\section*{Spectral representation and sum rules of the normal and anomalous functions}

\subsection*{Premises and conventions}

Electrons of one band, in a volume $V$, have energies $\xi_k=\xi_{-k}$ measured from the chemical potential $\mu$. The wave vectors $k$ with $|\xi_k|<W$ form a finite set, on which the electrons are paired in spin singlets. The gap $\Delta$ is real, uniform and independent of $k$, with $0<\Delta<W$. It is a given parameter, taken at the temperature $T$ of the system. The grand-canonical mean-field Hamiltonian is
\begin{equation}\label{eq:K}
K=\sum_{k,s}\xi_k\,c^\dagger_{ks}c_{ks}+\Delta\sum_k\left(c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}+c_{-k\downarrow}c_{k\uparrow}\right).
\end{equation}
Averages are taken with $e^{-\beta K}/Z$, where $\beta=1/k_BT$ and $Z=\mathrm{Tr}\,e^{-\beta K}$. The Nambu spinor $\Psi$ has the components $\Psi_1=c_{k\uparrow}$ and $\Psi_2=c^\dagger_{-k\downarrow}$, which obey $\{\Psi_a,\Psi_b^\dagger\}=\delta_{ab}$ and $\{\Psi_a,\Psi_b\}=0$. With $\Psi_a(\tau)=e^{K\tau}\Psi_ae^{-K\tau}$ and $0<\tau<\beta$, the Green matrix is
\begin{equation}\label{eq:def}
\mathcal G_{ab}(\tau)=-\langle\Psi_a(\tau)\Psi_b^\dagger\rangle,\qquad
\mathcal G(i\omega_l)=\int_0^\beta d\tau\,e^{i\omega_l\tau}\,\mathcal G(\tau).
\end{equation}
The Matsubara variables $\omega_l=(2l+1)\pi/\beta$, with integer $l$, are energies. The normal function is $G=\mathcal G_{11}$ and the anomalous function is $F=\mathcal G_{12}$.

For densities of states the volume is taken to be large, and $V^{-1}\sum_k$ is replaced by $N_0\int_{-W}^{W}d\xi$. The normal-state density of states $N_0$, per spin and per volume, is constant in this window.

\subsection*{Statement}

The two functions have the spectral representations
\begin{equation}\label{eq:rep}
G(k,z)=\int\frac{dE}{2\pi}\,\frac{A(k,E)}{z-E},\qquad
F(k,z)=\int\frac{dE}{2\pi}\,\frac{B(k,E)}{z-E},
\end{equation}
where $z$ is a complex energy off the real axis and integrals without limits run over the whole real axis. The spectral functions are
\begin{equation}\label{eq:A}
A(k,E)=2\pi\left[u_k^2\,\delta(E-E_k)+v_k^2\,\delta(E+E_k)\right],
\end{equation}
\begin{equation}\label{eq:B}
B(k,E)=2\pi\,u_kv_k\left[\delta(E-E_k)-\delta(E+E_k)\right],
\end{equation}
with $E_k=\sqrt{\xi_k^2+\Delta^2}$ and positive amplitudes $u_k$, $v_k$ given by
\begin{equation}\label{eq:uv}
u_k^2=\frac12\left(1+\frac{\xi_k}{E_k}\right),\quad
v_k^2=\frac12\left(1-\frac{\xi_k}{E_k}\right),\quad
u_kv_k=\frac{\Delta}{2E_k}.
\end{equation}
They obey the sum rules
\begin{equation}\label{eq:sumA}
\int\frac{dE}{2\pi}\,A=1,\qquad \int\frac{dE}{2\pi}\,E\,A=\xi_k,
\end{equation}
\begin{equation}\label{eq:sumB}
\int\frac{dE}{2\pi}\,B=0,\qquad \int\frac{dE}{2\pi}\,E\,B=\Delta.
\end{equation}
With $E_W=\sqrt{W^2+\Delta^2}$, the density of states per spin and per volume is
\begin{equation}\label{eq:dos}
N(E)=N_0\int_{-W}^{W}d\xi\,\frac{A}{2\pi}=
\begin{cases}
0, & |E|<\Delta,\\[4pt]
N_0\,\dfrac{|E|}{\sqrt{E^2-\Delta^2}}, & \Delta<|E|<E_W.
\end{cases}
\end{equation}
Problems 1 to 7 prove these statements and draw their consequences. Problem 8 applies them to the $\sigma$ band of MgB$_2$.

\subsection*{Problem 1. The spectral representation}

Let $K$ be any Hermitian Hamiltonian of the finite set of modes, with eigenstates $|m\rangle$, eigenvalues $K_m$ and weights $w_m=e^{-\beta K_m}/Z$. Show that $\mathcal G(i\omega_l)$ is the value at $z=i\omega_l$ of
\begin{equation}\label{eq:lehmann}
\mathcal G(z)=\int\frac{dE}{2\pi}\,\frac{S(E)}{z-E},
\end{equation}
where the spectral matrix is
\begin{equation}\label{eq:S}
S_{ab}(E)=2\pi\sum_{m,n}(w_m+w_n)\,\langle m|\Psi_a|n\rangle\langle n|\Psi_b^\dagger|m\rangle\,\delta(E-K_n+K_m).
\end{equation}
Show also that $S_{11}\ge0$, and express $S$ through $\mathcal G(z)$.

\paragraph{Solution.}
Inserting a complete set of eigenstates between the two operators in \eqref{eq:def} gives
\begin{equation}
\mathcal G_{ab}(\tau)=-\sum_{m,n}w_m\,e^{(K_m-K_n)\tau}\,\langle m|\Psi_a|n\rangle\langle n|\Psi_b^\dagger|m\rangle .
\end{equation}
Since $e^{i\omega_l\beta}=-1$ and $w_me^{\beta(K_m-K_n)}=w_n$, the transform of each term contains
\begin{equation}
-w_m\int_0^\beta d\tau\,e^{(i\omega_l+K_m-K_n)\tau}=\frac{w_m+w_n}{i\omega_l-(K_n-K_m)} .
\end{equation}
Writing the denominator as an integral over a delta function gives \eqref{eq:lehmann} and \eqref{eq:S}. The elements $A=S_{11}$ and $B=S_{12}$ then give \eqref{eq:rep}.

For $a=b=1$ the product of matrix elements is $|\langle m|\Psi_1|n\rangle|^2$, so $A\ge0$. The identity $(x+i0)^{-1}-(x-i0)^{-1}=-2\pi i\,\delta(x)$, applied to \eqref{eq:lehmann}, gives the spectral matrix as the jump across the real axis:
\begin{equation}\label{eq:jump}
S(E)=i\left[\mathcal G(E+i0)-\mathcal G(E-i0)\right].
\end{equation}

\subsection*{Problem 2. Sum rules from the operator algebra}

For the general Hamiltonian of Problem 1, and with the Fermi function $f(E)=1/(e^{\beta E}+1)$, prove that
\begin{equation}\label{eq:m0}
\int\frac{dE}{2\pi}\,S_{ab}=\delta_{ab},
\end{equation}
\begin{equation}\label{eq:m1}
\int\frac{dE}{2\pi}\,E\,S_{ab}=\left\langle\left\{[\Psi_a,K],\Psi_b^\dagger\right\}\right\rangle,
\end{equation}
\begin{equation}\label{eq:mf}
\int\frac{dE}{2\pi}\,f(E)\,S_{ab}=\langle\Psi_b^\dagger\Psi_a\rangle .
\end{equation}

\paragraph{Solution.}
Integration of \eqref{eq:S} over $E$ removes the delta functions. In the part with $w_m$, the sum over $n$ follows from completeness and leaves $\langle\Psi_a\Psi_b^\dagger\rangle$. In the part with $w_n$, the sum over $m$ leaves $\langle\Psi_b^\dagger\Psi_a\rangle$. The two parts add up to the average of the anticommutator, which is $\delta_{ab}$. Hence the unit weight of $A$ and the zero weight of $B$ follow from the anticommutation rules, whatever the form of $K$.

A factor $E$ under the integral becomes $K_n-K_m$, and
\begin{equation}
(K_n-K_m)\langle m|\Psi_a|n\rangle=\langle m|[\Psi_a,K]|n\rangle .
\end{equation}
The preceding argument, with $[\Psi_a,K]$ in place of $\Psi_a$, therefore proves \eqref{eq:m1}.

A factor $f(E)$ becomes $f(K_n-K_m)=w_n/(w_m+w_n)$. It reduces the thermal factor in \eqref{eq:S} to $w_n$, and the sum over $m$ gives \eqref{eq:mf}.

\subsection*{Problem 3. The Gor'kov equations}

For the Hamiltonian \eqref{eq:K}, derive the equations of motion of the Green matrix and show that
\begin{equation}\label{eq:GF}
G(k,z)=\frac{z+\xi_k}{z^2-E_k^2},\qquad F(k,z)=\frac{\Delta}{z^2-E_k^2}.
\end{equation}

\paragraph{Solution.}
The anticommutation rules and $\xi_{-k}=\xi_k$ give
\begin{equation}
[c_{k\uparrow},K]=\xi_kc_{k\uparrow}+\Delta c^\dagger_{-k\downarrow},\qquad
[c^\dagger_{-k\downarrow},K]=\Delta c_{k\uparrow}-\xi_kc^\dagger_{-k\downarrow}.
\end{equation}
In matrix form these two relations read
\begin{equation}\label{eq:h}
[\Psi,K]=h\Psi,\qquad h=\begin{pmatrix}\xi_k&\Delta\\ \Delta&-\xi_k\end{pmatrix}.
\end{equation}
Thus $\partial_\tau\Psi(\tau)=-h\Psi(\tau)$, and $\partial_\tau\mathcal G=-h\mathcal G$ for $0<\tau<\beta$. Multiply this equation by $e^{i\omega_l\tau}$ and integrate by parts:
\begin{equation}
-\mathcal G(\tau=\beta)-\mathcal G(\tau=0)-i\omega_l\,\mathcal G(i\omega_l)=-h\,\mathcal G(i\omega_l).
\end{equation}
The end values, taken from inside the interval, are $\mathcal G_{ab}(\tau=0)=-\langle\Psi_a\Psi_b^\dagger\rangle$ and, by the cyclic property of the trace, $\mathcal G_{ab}(\tau=\beta)=-\langle\Psi_b^\dagger\Psi_a\rangle$. The two boundary terms therefore add up to the unit matrix, and $(i\omega_l-h)\,\mathcal G(i\omega_l)=1$.

Because $h$ is symmetric, so is $\mathcal G$, and $\mathcal G_{21}=F$. The first column of the matrix equation is the pair of Gor'kov equations
\begin{equation}
(i\omega_l-\xi_k)\,G-\Delta F=1,\qquad (i\omega_l+\xi_k)\,F-\Delta G=0 .
\end{equation}
Since $h^2=E_k^2$ times the unit matrix, the solution is
\begin{equation}\label{eq:res}
\mathcal G(z)=(z-h)^{-1}=\frac{z+h}{z^2-E_k^2}
\end{equation}
at $z=i\omega_l$. For a finite set of modes both \eqref{eq:lehmann} and \eqref{eq:res} are rational in $z$. They agree at infinitely many points, so they are the same function. The first row of \eqref{eq:res} is \eqref{eq:GF}. If the pairing term of \eqref{eq:K} is written with the opposite sign, $F$ and $B$ change sign, while $G$ and $A$ are unchanged.

\subsection*{Problem 4. Bogoliubov--de Gennes amplitudes and spectral weights}

Show that the Bogoliubov--de Gennes matrix $h$ has the normalized eigenvectors
\begin{equation}\label{eq:bdg}
h\begin{pmatrix}u_k\\ v_k\end{pmatrix}=E_k\begin{pmatrix}u_k\\ v_k\end{pmatrix},\qquad
h\begin{pmatrix}-v_k\\ u_k\end{pmatrix}=-E_k\begin{pmatrix}-v_k\\ u_k\end{pmatrix},
\end{equation}
and deduce \eqref{eq:A} and \eqref{eq:B}.

\paragraph{Solution.}
Define $P_\pm=\frac12(1\pm h/E_k)$. From $h^2=E_k^2$ it follows that $P_\pm^2=P_\pm$, $P_+P_-=0$ and $hP_\pm=\pm E_kP_\pm$, while $P_++P_-=1$. These matrices are therefore the projectors on the two eigenspaces.

The diagonal elements of $P_+$ are the $u_k^2$ and $v_k^2$ of \eqref{eq:uv}. Their product is $(E_k^2-\xi_k^2)/4E_k^2=\Delta^2/4E_k^2$, so the off-diagonal element $\Delta/2E_k$ equals $u_kv_k$. Hence
\begin{equation}
P_+=\begin{pmatrix}u_k^2&u_kv_k\\ u_kv_k&v_k^2\end{pmatrix},\qquad
P_-=\begin{pmatrix}v_k^2&-u_kv_k\\ -u_kv_k&u_k^2\end{pmatrix}.
\end{equation}
Each is the outer product of one vector in \eqref{eq:bdg} with itself, and $u_k^2+v_k^2=1$, which proves \eqref{eq:bdg}. The Green matrix separates into two simple poles:
\begin{equation}
\mathcal G(z)=\frac{P_+}{z-E_k}+\frac{P_-}{z+E_k}.
\end{equation}
Its jump \eqref{eq:jump} across the real axis is
\begin{equation}\label{eq:SP}
S(E)=2\pi\left[P_+\,\delta(E-E_k)+P_-\,\delta(E+E_k)\right].
\end{equation}
The elements $S_{11}$ and $S_{12}$ are \eqref{eq:A} and \eqref{eq:B}. The two lines of $A$ have positive weights that add up to one, and the two lines of $B$ have opposite weights. Their magnitude $u_kv_k=\Delta/2E_k$ is largest at $\xi_k=0$, where it equals $1/2$.

\subsection*{Problem 5. Moments and thermal averages}

Show that for $j=0,1,2,\dots$
\begin{equation}\label{eq:momA}
\int\frac{dE}{2\pi}\,E^{2j}A=E_k^{2j},\qquad \int\frac{dE}{2\pi}\,E^{2j+1}A=\xi_kE_k^{2j},
\end{equation}
\begin{equation}\label{eq:momB}
\int\frac{dE}{2\pi}\,E^{2j}B=0,\qquad \int\frac{dE}{2\pi}\,E^{2j+1}B=\Delta E_k^{2j}.
\end{equation}
Find the variance of the distribution $A/2\pi$, the occupation $n_k=\langle c^\dagger_{k\uparrow}c_{k\uparrow}\rangle$ and the pair amplitude $\phi_k=\langle c_{-k\downarrow}c_{k\uparrow}\rangle$.

\paragraph{Solution.}
For an integer $r\ge0$, equation \eqref{eq:SP} gives
\begin{equation}
\int\frac{dE}{2\pi}\,E^r\,S(E)=E_k^rP_++(-E_k)^rP_-=h^r .
\end{equation}
The even powers are $h^{2j}=E_k^{2j}$ and the odd powers are $h^{2j+1}=E_k^{2j}h$. Their first rows are \eqref{eq:momA} and \eqref{eq:momB}, and $j=0$ gives the sum rules \eqref{eq:sumA} and \eqref{eq:sumB}. In terms of the amplitudes, the first moments are
\begin{equation}\label{eq:first}
(u_k^2-v_k^2)E_k=\xi_k,\qquad 2u_kv_kE_k=\Delta .
\end{equation}
They agree with \eqref{eq:m1}, because \eqref{eq:h} makes the anticommutator there equal to $h_{ab}$.

The distribution $A/2\pi$ has the mean $\xi_k$ and the variance $E_k^2-\xi_k^2=\Delta^2$. Pairing thus leaves the centre of the spectral weight at the normal-state energy and gives it the standard deviation $\Delta$ at every $k$.

For $|z|>E_k$, expanding $1/(z-E)$ in \eqref{eq:rep} turns the moments into the coefficients of a series in $1/z$:
\begin{equation}
G=\frac1z+\frac{\xi_k}{z^2}+\frac{E_k^2}{z^3}+\dots,\qquad
F=\frac{\Delta}{z^2}+\frac{\Delta E_k^2}{z^4}+\dots
\end{equation}
The zero weight of $B$ is therefore equivalent to the absence of a $1/z$ term in $F$.

The thermal averages follow from \eqref{eq:mf}, with $f(\pm E_k)=\frac12[1\mp\tanh(\beta E_k/2)]$:
\begin{equation}\label{eq:n}
n_k=u_k^2f(E_k)+v_k^2f(-E_k)=\frac12\left(1-\frac{\xi_k}{E_k}\tanh\frac{\beta E_k}{2}\right),
\end{equation}
\begin{equation}\label{eq:phi}
\phi_k=u_kv_k\left[f(E_k)-f(-E_k)\right]=-\frac{\Delta}{2E_k}\tanh\frac{\beta E_k}{2}.
\end{equation}
As $T\to0$ at fixed $\Delta$, these tend to $v_k^2$ and $-u_kv_k$, the weights of the lines at negative energy.

\subsection*{Problem 6. Integration over the band energy}

Prove \eqref{eq:dos}. Show that the anomalous counterpart of $N(E)$ vanishes for $|E|<\Delta$ and, for $\Delta<|E|<E_W$, equals
\begin{equation}\label{eq:M}
M(E)=N_0\int_{-W}^{W}d\xi\,\frac{B}{2\pi}=N_0\,\frac{\Delta\,\mathrm{sgn}\,E}{\sqrt{E^2-\Delta^2}} .
\end{equation}

\paragraph{Solution.}
Since $E_k\ge\Delta$, neither delta function contributes for $|E|<\Delta$, and both integrals vanish there. For $\Delta<|E|<E_W$ the condition $E_k=|E|$ has two roots inside the window, $\xi=\pm\xi_E$ with $\xi_E=\sqrt{E^2-\Delta^2}$. At both roots $|dE_k/d\xi|=\xi_E/|E|$, so
\begin{equation}\label{eq:delta}
\delta(|E|-E_k)=\frac{|E|}{\xi_E}\left[\delta(\xi-\xi_E)+\delta(\xi+\xi_E)\right].
\end{equation}

For $E>0$ the contributing line of $A$ has the weight $u_k^2$. Its values at the two roots add up to
\begin{equation}
\frac12\left(1+\frac{\xi_E}{|E|}\right)+\frac12\left(1-\frac{\xi_E}{|E|}\right)=1 .
\end{equation}
For $E<0$ the line has the weight $v_k^2$, whose two values are the same in reverse order. In both cases the integral of $A/2\pi$ is $|E|/\xi_E$, which proves \eqref{eq:dos}.

The contributing line of $B$ has the weight $(\mathrm{sgn}\,E)\,\Delta/2|E|$ at each root. Adding the two and multiplying by $|E|/\xi_E$ gives \eqref{eq:M}. Thus $N$ is even in $E$, $M$ is odd, and
\begin{equation}\label{eq:norm}
N(E)^2-M(E)^2=N_0^2\qquad(\Delta<|E|<E_W).
\end{equation}

\subsection*{Problem 7. Conservation of the number of states}

Show that pairing conserves the number of states in the window. The gap removes $N_0\Delta$ states per spin and volume from the interval $(0,\Delta)$. Show that the excess over the normal state in the interval $(\Delta,E)$, for $\Delta<E\le W$, is the fraction
\begin{equation}\label{eq:R}
R(E)=1-\frac{E-\sqrt{E^2-\Delta^2}}{\Delta}
\end{equation}
of this number, and find the energy at which a prescribed fraction is reached.

\paragraph{Solution.}
The singularity of \eqref{eq:dos} at the gap edge is integrable:
\begin{equation}\label{eq:count}
\int_\Delta^E dE'\,N(E')=N_0\sqrt{E^2-\Delta^2}\qquad(\Delta<E\le E_W).
\end{equation}
At $E=E_W$ this equals $N_0W$, and no line of the window lies above $E_W$. The negative energies contribute the same amount. The total is $2N_0W$, which is the normal-state number and also the result of integrating the first rule in \eqref{eq:sumA} with $N_0\,d\xi$.

In the normal state the interval $(\Delta,E)$ holds $N_0(E-\Delta)$ states. Subtracting this from \eqref{eq:count} and dividing by $N_0\Delta$ gives \eqref{eq:R}. The fraction starts at $R(\Delta)=0$ and increases, because $N>N_0$ in this interval.

Equation \eqref{eq:R} states that $E-\xi_E=(1-R)\Delta$. Since $(E-\xi_E)(E+\xi_E)=\Delta^2$, it follows that $E+\xi_E=\Delta/(1-R)$. The mean of these two expressions is
\begin{equation}\label{eq:ER}
E=\frac{\Delta}{2}\left(1-R+\frac{1}{1-R}\right),
\end{equation}
valid when the resulting energy does not exceed $W$.

\subsection*{Problem 8. The $\sigma$ band of MgB$_2$}

Model the $\sigma$ band of MgB$_2$ by the Hamiltonian \eqref{eq:K}, with the given gap $\Delta=7$ meV taken to hold at $T=20$ K. Represent the band by a single cylinder without dispersion along the hexagonal axis, $\xi_k=\hbar^2k_\parallel^2/2m^*-\mu$, where $k_\parallel$ is the in-plane wave number. The assumed parameters of this model are $m^*=0.5\,m_e$, $\mu=500$ meV and $W=100$ meV. For the hexagonal cell take the compiled lattice constants $a_L=3.0834$ \AA{} and $c_L=3.5213$ \AA{} (at 300 K, listed by Loa 2002), assumed unchanged at $T$.

(a) Find the line positions, the weights, $n_k$ and $\phi_k$ for $\xi_k=-\Delta$, $0$, $\Delta$ and $2\Delta$, and evaluate the sum rules for the last case. (b) Find $N_0$. (c) Find $N$ and $M$ at $E=8$ meV and $E=14$ meV. (d) Find the number of states removed from the gap, and the energy at which $R=0.9$.

\paragraph{Solution.}
(a) The lines lie at $\pm E_k$. Equations \eqref{eq:uv}, \eqref{eq:n} and \eqref{eq:phi} give the following values.
\begin{center}
\begin{tabular}{c|cccccc}
$\xi_k$ & $E_k$ (meV) & $u_k^2$ & $v_k^2$ & $u_kv_k$ & $n_k$ & $\phi_k$\\ \hline
$-\Delta$ & 9.90 & 0.146 & 0.854 & 0.354 & 0.851 & $-0.351$\\
$0$ & 7.00 & 0.500 & 0.500 & 0.500 & 0.500 & $-0.483$\\
$\Delta$ & 9.90 & 0.854 & 0.146 & 0.354 & 0.149 & $-0.351$\\
$2\Delta$ & 15.65 & 0.947 & 0.053 & 0.224 & 0.053 & $-0.224$
\end{tabular}
\end{center}
Reversing $\xi_k$ exchanges the two weights of $A$ and leaves $B$ unchanged. In the last row the weights of $A$ add up to one and those of $B$ cancel. The first moments \eqref{eq:first} are 14 meV for $A$ and 7 meV for $B$, equal to $\xi_k$ and $\Delta$. The second moment of $A$ is 245 meV$^2$, which gives the standard deviation 7 meV. At the Fermi surface, temperature multiplies the pair amplitude $-1/2$ by $\tanh(\beta\Delta/2)=0.966$.

(b) The window lies above the band bottom, since $W<\mu$. Its outer radius, $\sqrt{2m^*(\mu+W)}/\hbar=2.81$ nm$^{-1}$, is smaller than the radius $2\pi/\sqrt3\,a_L=11.8$ nm$^{-1}$ of the circle inscribed in the hexagonal Brillouin zone. The window is therefore a complete cylindrical shell of height $2\pi/c_L$, and
\begin{equation}
N_0=\frac{1}{(2\pi)^3}\,\frac{2\pi}{c_L}\,2\pi k_\parallel\frac{dk_\parallel}{d\xi}=\frac{m^*}{2\pi\hbar^2c_L}.
\end{equation}
This is independent of $\xi$, as the premises require. The model value is $N_0=2.97$ eV$^{-1}$\,nm$^{-3}$ per spin. For the cell volume $\sqrt3\,a_L^2c_L/2=29.0$ \AA$^3$, this is 0.0860 states per eV, spin and cell.

(c) The density of states vanishes for $|E|<7$ meV. At $E=8$ meV, equations \eqref{eq:dos} and \eqref{eq:M} give $N/N_0=2.07$ and $M/N_0=1.81$. At $E=14$ meV they give $N/N_0=1.15$ and $M/N_0=0.577$. Both pairs satisfy \eqref{eq:norm}. These ratios are fixed by $E/\Delta$ and do not contain the assumed mass. With the model's $N_0$, the two densities of states are 6.13 and 3.42 eV$^{-1}$\,nm$^{-3}$ per spin.

(d) Counting both spins and both signs of the energy, the gap removes $4N_0\Delta=0.0830$ states per nm$^3$ in the model, or 0.00241 per cell. By \eqref{eq:R}, the fraction 0.732 of them reappears as an excess at $\Delta<|E|<14$ meV. By \eqref{eq:ER}, the fraction 0.9 is reached at $|E|=35.35$ meV, which lies below $W$.

Both $N$ and $M$ rise steeply towards the gap edge, while far from it $N$ returns to $N_0$ and $M$ falls off as $N_0\Delta/E$. The figure shows $N/N_0$, $M/N_0$ and the fraction $R$ against $E$, starting just above the edge, for $\Delta=7$ meV. Because $1-R$ decreases only as $\Delta/2E$ at large $E$, the states removed from the gap are recovered slowly, and $R=0.9$ requires $E=5.05\,\Delta$.

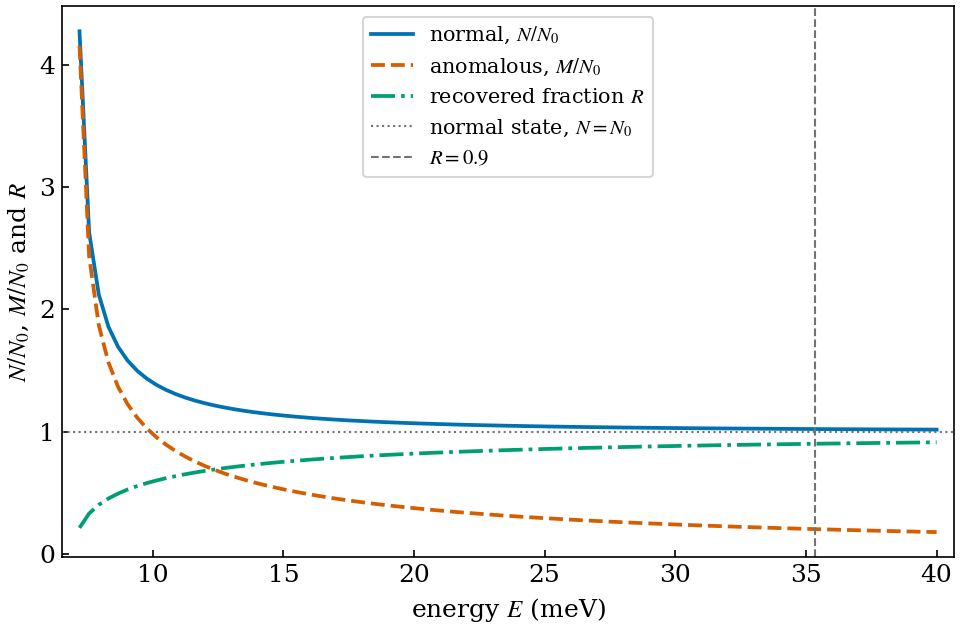

